Appendix A. Friction and the edge singularities of the contact pressure: a worked problem

A.1 Statement

A long strip of oxide-coated wafer, of width 2a = 20 mm, is pressed with its flat face against a porous polyurethane pad at a mean pressure p_m = 20 kPa. It slides in the direction of its width at a speed V = 1 m/s relative to the pad. The carrier holds the face level. It applies the load and the driving force at a height h = 5 mm above the centre line of the face, and it supplies the moment needed to prevent tilt.

Pad and slurry form a model system with four assumed parameters: friction coefficient μ = 0.3, Poisson ratio ν = 0.2, Young's modulus E = 50 MPa and Preston coefficient of the oxide K = 10⁻¹³ Pa⁻¹. The numerical results are those of this model. The premises are as follows.

1. The wafer is rigid, with a flat face and sharp edges. It touches the pad over the whole face and nowhere else. Nothing varies along the strip, and the pad is in plane strain.

2. The pad is a homogeneous, isotropic, linearly elastic half-space, whose pores enter through the values of E and ν. Strains and slopes are treated as small, boundary conditions are applied on the undeformed surface, and inertia is left out.

3. Every point of the face slips at the speed V and obeys Coulomb's law: the shear traction is μ times the local pressure p. The slurry carries no load.

4. Oxide is removed at the local rate r = KpV (Preston's law). The rates sought are the initial ones, for which the face is still flat.

The tasks are these.

(a) Derive the pressure distribution. Find the exponent of its divergence at each edge, and decide which edge has the stronger singularity.

(b) Evaluate the pressure at 1 mm, 0.1 mm and 0.01 mm inside each edge, and compare it with the pressure without friction. Find the slope of the free pad surface 0.01 mm outside each edge.

(c) Find the centre of pressure and the moment that the carrier must supply.

(d) Find the removal rate at the centre, the smallest removal rate, and the mean rate in a band of width b = 0.5 mm along each edge.

(e) Decide whether sliding back and forth for equal times restores the frictionless distribution on average.

(f) Find how the exponents depend on ν, including the limit of an incompressible pad.

A.2 Conventions

The coordinates move with the wafer. The x axis lies in the pad surface, and the face occupies −a < x < a. The wafer moves toward +x relative to the pad. The leading edge, where pad material enters the contact, is therefore x = +a, and the trailing edge is x = −a. The z axis points into the pad.

The displacements of the pad are u_x and u_z. The surface displacement w(x) = u_z(x, 0) is positive where the surface is pushed down. Stresses are positive in tension, the pressure p is positive in compression, and the shear traction q is positive when it acts on the pad toward +x. The boundary conditions at z = 0 are then σ_zz = −p and σ_xz = −q. The wafer drags the pad forward, so q = +μp under the face, and p = q = 0 outside it.

The load per unit length of strip is

P = 2a p_m = 0.0200 m × 20000 Pa = 400 N/m.

A.3 Response of the pad surface

We first need the slope of the surface under arbitrary tractions. With the shear modulus G = E/[2(1 + ν)] and the strains ε_ij = (∂u_i/∂x_j + ∂u_j/∂x_i)/2, Hooke's law in plane strain reads

σ_ij = 2G[ε_ij + ν δ_ij (ε_xx + ε_zz)/(1 − 2ν)].

Take one Fourier component of the load, p = p_k exp(ikx) and q = q_k exp(ikx) with k > 0, and write ψ = exp(ikx − kz). Consider the displacement field

u_x = [i(1 − 2ν − kz) p_k + (2 − 2ν − kz) q_k] ψ/(2Gk),
u_z = [(2 − 2ν + kz) p_k − i(1 − 2ν + kz) q_k] ψ/(2Gk).   (A1)

Hooke's law turns it into the stresses

σ_xx = [−(1 − kz) p_k + i(2 − kz) q_k] ψ,
σ_zz = [−(1 + kz) p_k + ikz q_k] ψ,
σ_xz = [ikz p_k − (1 − kz) q_k] ψ.   (A2)

These satisfy both equilibrium equations, ∂σ_xx/∂x + ∂σ_xz/∂z = 0 and ∂σ_xz/∂x + ∂σ_zz/∂z = 0. They decay with depth and reduce to σ_zz = −p and σ_xz = −q at the surface. Hence (A1) solves the elastic problem for this component. Differentiating u_z along the surface gives

dw/dx = (2/E*)(i p_k + β q_k) exp(ikx),

where

E* = 2G/(1 − ν) = E/(1 − ν²),   β = (1 − 2ν)/[2(1 − ν)].   (A3)

The components with k < 0 follow by complex conjugation, which replaces i p_k by i sgn(k) p_k. To add the components, introduce the Hilbert transform

H[p](x) = (1/π) PV ∫ p(t) dt/(x − t),

in which PV denotes the principal value. Since the integral of sin(ku)/u over 0 < u < ∞ is (π/2) sgn(k), this transform multiplies exp(ikx) by −i sgn(k). Superposition therefore gives

dw/dx = (2/E*){−H[p](x) + β q(x)}.   (A4)

The pressure acts on the slope through an integral over the whole contact. The shear traction acts locally, with a strength set by β. For the model pad,

E* = 50 MPa/(1 − 0.2²) = 52.1 MPa,
β = (1 − 2 × 0.2)/[2(1 − 0.2)] = 0.375.

A.4 Pressure distribution and exponents: part (a)

Under a flat, level face dw/dx = 0. With q = μp, equation (A4) becomes

H[p](x) = βμ p(x) for −a < x < a,   (A5)

subject to ∫ p dx = P. The modulus has dropped out. We seek a pressure that is smooth inside the contact and grows at the edges no faster than an integrable power of the distance. Define the number c by

tan(πc) = βμ = μ(1 − 2ν)/[2(1 − ν)].   (A6)

For μ ≥ 0 and ν ≤ 1/2 we take the branch 0 ≤ c < 1/2.

Let ζ be a complex variable, and form the Cauchy integral over the contact

Φ(ζ) = ∫ p(t) dt/(ζ − t).   (A7)

It is analytic off the segment from −a to a and behaves as P/ζ at infinity. By the Sokhotski–Plemelj formulas, its limits from above (+) and below (−) the segment are Φ± = πH[p] ∓ iπp. Inserting (A5) and (A6) gives

Φ± = πp[tan(πc) ∓ i] = ∓i exp(±iπc) πp/cos(πc).   (A8)

A function with the same phases on the two sides is

X(ζ) = (ζ − a)^(−1/2 + c) (ζ + a)^(−1/2 − c),

with the cut along the segment and the branch that behaves as 1/ζ at infinity. On the segment the argument of ζ − a is ±π and that of ζ + a is zero, so

X± = ∓i exp(±iπc) g(x),   g(x) = (a − x)^(−1/2 + c) (a + x)^(−1/2 − c).   (A9)

By (A8) and (A9), the quotient Φ/X has the same value, πp/[g cos(πc)], on both sides of the cut. It therefore continues analytically across the open segment. At the two end points Φ grows more slowly than a simple pole and 1/X tends to zero, so the singularities of the quotient there are removable. The quotient is thus an entire function that tends to P at infinity. By Liouville's theorem it is constant:

Φ(ζ) = P X(ζ).   (A10)

Equating πp/[g cos(πc)] to P gives the pressure,

p(x) = [P cos(πc)/π] (a − x)^(−1/2 + c) (a + x)^(−1/2 − c).   (A11)

The exponents add to −1, so the right side is a force per length divided by a length, as a pressure must be. It is positive over the whole face, in agreement with the premise of full contact.

Let s be the distance from an edge, measured into the contact. As s → 0, equation (A11) gives

p ∝ s^(−1/2 − c) at the trailing edge,
p ∝ s^(−1/2 + c) at the leading edge.   (A12)

Without friction c = 0 and both exponents are −1/2. Friction splits them by 2c and leaves their mean unchanged. With the data of the problem,

tan(πc) = 0.375 × 0.3 = 0.1125,   c = 0.03566.

The pressure diverges as s^(−0.536) at the trailing edge and as s^(−0.464) at the leading edge. The trailing edge has the stronger singularity.

The direction of the effect can be read from (A4). Taken by itself, the shear traction produces the positive slope 2βμp/E*. Integrated across the contact, this would put the pad surface deeper at the leading edge than at the trailing edge by

2βμP/E* = 2 × 0.1125 × 400 N/m ÷ 52.1 MPa = 1.73 μm.

The level face allows no such difference. The pressure must cancel it, and it does so by pushing harder on the trailing side.

A.5 Values near the edges: part (b)

Introduce the dimensionless quantities η = s/(2a) and L = ln[(1 − η)/η]. Setting c = 0 in (A11) gives the frictionless pressure at the distance s from either edge,

p_0(s) = p_m/{π[η(1 − η)]^(1/2)}.   (A13)

With friction, put x = −a + s for the trailing side (T) and x = a − s for the leading side (L). Then

p_T(s) = p_0(s) cos(πc) exp(cL),
p_L(s) = p_0(s) cos(πc) exp(−cL),   (A14)

and the ratio at equal distances from the two edges is

p_T/p_L = exp(2cL) = [(2a − s)/s]^(2c).   (A15)

This ratio contains neither the load nor the modulus.

For s = 0.1 mm we have η = 0.00500 and L = 5.293, so that p_0 = 90.26 kPa and exp(cL) = 1.208. With cos(πc) = 0.9937,

p_T = 90.26 kPa × 0.9937 × 1.208 = 108 kPa,
p_L = 90.26 kPa × 0.9937 ÷ 1.208 = 74.3 kPa.

Table A1 collects the three distances.

Table A1. Pressure near the trailing and leading edges, and without friction.

s (mm) | p_T (kPa) | p_0 (kPa) | p_L (kPa) | p_T/p_L
1 | 32.2 | 29.2 | 26.1 | 1.23
0.1 | 108 | 90.3 | 74.3 | 1.46
0.01 | 371 | 285 | 216 | 1.72

At each of these distances friction raises the pressure on the trailing side and lowers it on the leading side. The ratio has no finite limit at the edge: as s → 0, each tenfold reduction of s multiplies it by 10^(2c) = 1.18.

Outside the contact q = 0, and (A7) and (A10) give H[p] = Φ(x)/π = PX(x)/π. Equation (A4) then yields dw/dx = −2PX(x)/(πE*). The function X is positive for x > a and negative for x < −a. With s now measured outward from the edge, and η = s/(2a) as before,

dw/dx = +[2p_m/(πE*)] η^(−1/2 − c) (1 + η)^(−1/2 + c) behind the trailing edge,
dw/dx = −[2p_m/(πE*)] η^(−1/2 + c) (1 + η)^(−1/2 − c) ahead of the leading edge.   (A16)

Since w is positive downward, these signs mean that the free surface rises with distance from either edge. Its slope has the same exponent as the pressure at that edge. The prefactor is

2 × 20 kPa/(π × 52.1 MPa) = 2.44 × 10⁻⁴.

At s = 0.01 mm the slope has magnitude 0.0143 behind the trailing edge and 0.00833 ahead of the leading edge.

A.6 Centre of pressure and carrier moment: part (c)

The first moment of the pressure follows from the behaviour of (A10) at large ζ. Expanding the Cauchy integral (A7) and the function X in powers of 1/ζ gives

Φ = P/ζ + (1/ζ²) ∫ x p dx + …,
X = (1/ζ)[1 + (1/2 − c)a/ζ − (1/2 + c)a/ζ + …] = 1/ζ − 2ca/ζ² + ….

Comparison of the terms in 1/ζ² places the centre of pressure at

x_P = (1/P) ∫ x p dx = −2ca.   (A17)

Here 2ca = 2 × 0.03566 × 10 mm = 0.713 mm, so the resultant acts that far behind the centre line.

Now take moments on the wafer about the point where the carrier applies its forces, and count a moment as positive when it lifts the leading edge. The pad pushes upward with the resultant P at x_P, which contributes Px_P = −2caP. It also pulls backward on the face with the force μP, a distance h below the reference point, which contributes −μPh. Both terms tend to tip the leading edge into the pad. To hold the face level the carrier must supply, per unit length of strip, the moment

M = P(2ca + μh).   (A18)

With the data,

M = 400 N/m × (0.713 mm + 1.50 mm) = 0.885 N·m per metre.

The shift of the pressure accounts for 32.2 % of this moment, and the lever arm of the friction force for the rest.

A.7 Removal rates: part (d)

Preston's law is linear in p, so the rate averaged over the face is fixed by the load and does not depend on c:

r_m = K p_m V = 10⁻¹³ Pa⁻¹ × 20000 Pa × 1 m/s = 2 nm/s.

At the centre, (A11) gives the pressure

p_c = P cos(πc)/(πa) = (2/π) p_m cos(πc) = 12.65 kPa,

and the rate there is K p_c V = 1.265 nm/s.

To locate the smallest rate, differentiate the logarithm of (A11):

d(ln p)/dx = (1/2 − c)/(a − x) − (1/2 + c)/(a + x).

The right side increases monotonically across the contact and vanishes at x = +2ca. The minimum thus lies 0.713 mm ahead of the centre line, at the mirror image of the centre of pressure. Its value is

p_min = p_c (1 − 2c)^(−1/2 + c) (1 + 2c)^(−1/2 − c) = 12.62 kPa,   (A19)

and the smallest rate is K p_min V = 1.262 nm/s.

The local rate diverges at the edges, but its mean over an edge band is finite, because both exponents in (A12) exceed −1. Let η_b = b/(2a), and let f be the fraction of the load carried by the band. Put γ = 1/2 − c for the trailing band and γ = 1/2 + c for the leading band. In either case (A11) gives

p ds/P = [cos(πc)/π] η^(γ − 1) (1 − η)^(−γ) dη.

Expand the last factor by the binomial series and integrate term by term from 0 to η_b:

f = [cos(πc)/π] Σ_n [(γ)_n/n!] η_b^(n + γ)/(n + γ)
  = [cos(πc)/(πγ)] η_b^γ ₂F₁(γ, γ; γ + 1; η_b).   (A20)

The sum runs over n = 0, 1, 2, …, the symbol (γ)_n stands for γ(γ + 1)…(γ + n − 1) with (γ)_0 = 1, and ₂F₁ is the Gauss hypergeometric function. For c = 0 the integral is f = (2/π) arcsin(η_b^(1/2)). The mean pressure in the band is fP/b, so the mean rate there is

r_b = KV fP/b = r_m f/η_b.   (A21)

For b = 0.5 mm, η_b = 0.0250. Table A2 gives the results.

Table A2. Load fraction and mean removal rate in an edge band.

Band | γ | f | r_b (nm/s)
Trailing edge | 0.464 | 0.123 | 9.86
Either edge, no friction | 1/2 | 0.101 | 8.09
Leading edge | 0.536 | 0.0822 | 6.58

The trailing band loses oxide 1.50 times as fast as the leading band. Equation (A20) with η_b = 1/2 shows that the trailing half of the face carries 54.2 % of the load and hence yields the same share of the removed oxide.

A.8 Sliding back and forth: part (e)

Let the wafer slide for equal times in the two directions, with each stroke treated as steady sliding of the flat face. Reversal changes the sign of q and therefore exchanges the two edges. Each edge is trailing for half of the time and leading for the other half. By (A14), the time-averaged pressure at the distance s from either edge is

p_av(s) = (p_T + p_L)/2 = p_0(s) cos(πc) cosh(cL).   (A22)

This distribution is symmetric about the centre line, but for c > 0 it differs from p_0. As s → 0 the term p_T dominates, so the average diverges as s^(−1/2 − c) at both edges. Reversal removes the asymmetry and keeps the stronger exponent.

The average equals the frictionless pressure where cosh(cL) = 1/cos(πc), that is, where sinh(cL) = tan(πc) = βμ. The crossing lies at

L* = arsinh(βμ)/c,   s* = 2a/[1 + exp(L*)].   (A23)

With the data, L* = 3.148 and s* = 20 mm/24.29 = 0.823 mm. Since cosh(cL) grows toward the edge, the averaged pressure and removal rate exceed their frictionless values within s* of either edge and fall below them over the rest of the face. The excess is 3.0 % at s = 0.01 mm. At the centre, where L = 0, the deficit is 1 − cos(πc), or 0.63 %.

Compared with the frictionless pressure p_0, the trailing side gains more near the edge than the leading side loses, as the figure shows by plotting p_T/p_0, p_L/p_0 and p_av/p_0 against s for μ = 0.3, ν = 0.2 and 2a = 20 mm. The three curves start from the common value cos(πc) at the centre, s = a, and separate toward the edge. The average stays much closer to unity than either side alone, but it crosses unity at s* = 0.823 mm and keeps rising as s decreases.

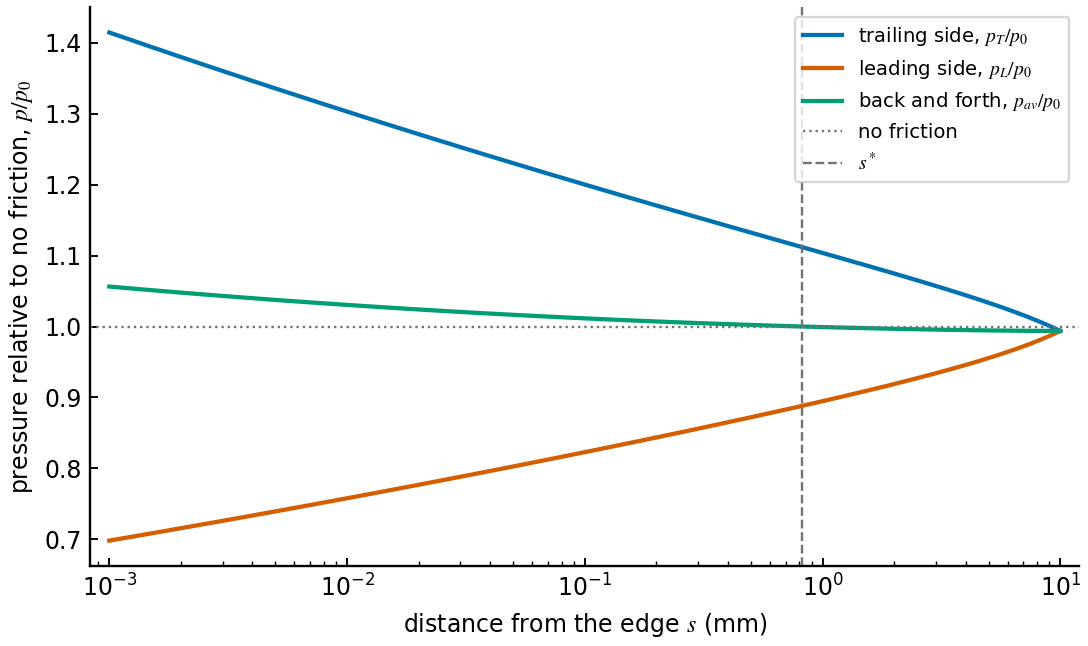

A.9 Dependence on the Poisson ratio: part (f)

From (A3), dβ/dν = −1/[2(1 − ν)²], which is negative. At fixed μ > 0 the splitting 2c therefore falls monotonically as ν rises. Table A3 follows from (A6) and (A15) for the model pad and three other assumed Poisson ratios.

Table A3. Edge exponents for μ = 0.3, and the pressure ratio at s = 0.1 mm.

ν | β | c | Trailing exponent | Leading exponent | p_T/p_L
0 | 1/2 | 0.0474 | −0.547 | −0.453 | 1.65
0.2 | 0.375 | 0.0357 | −0.536 | −0.464 | 1.46
0.4 | 0.167 | 0.0159 | −0.516 | −0.484 | 1.18
1/2 | 0 | 0 | −1/2 | −1/2 | 1

The last row is a regular limit, because the displacements (A1) and the stresses (A2) stay finite as ν → 1/2. To first order in 1 − 2ν, equation (A6) gives

c ≈ μ(1 − 2ν)/π.

For an incompressible pad β = 0, and by (A4) the shear traction produces no slope of the surface. The pressure is then p = P/[π(a² − x²)^(1/2)] for any friction coefficient. Both edges have the exponent −1/2, the centre of pressure lies on the centre line, and the two edge bands polish at the same rate, 8.09 nm/s. The friction force μP still acts on the face, and the carrier moment (A18) reduces to μPh = 0.600 N·m per metre.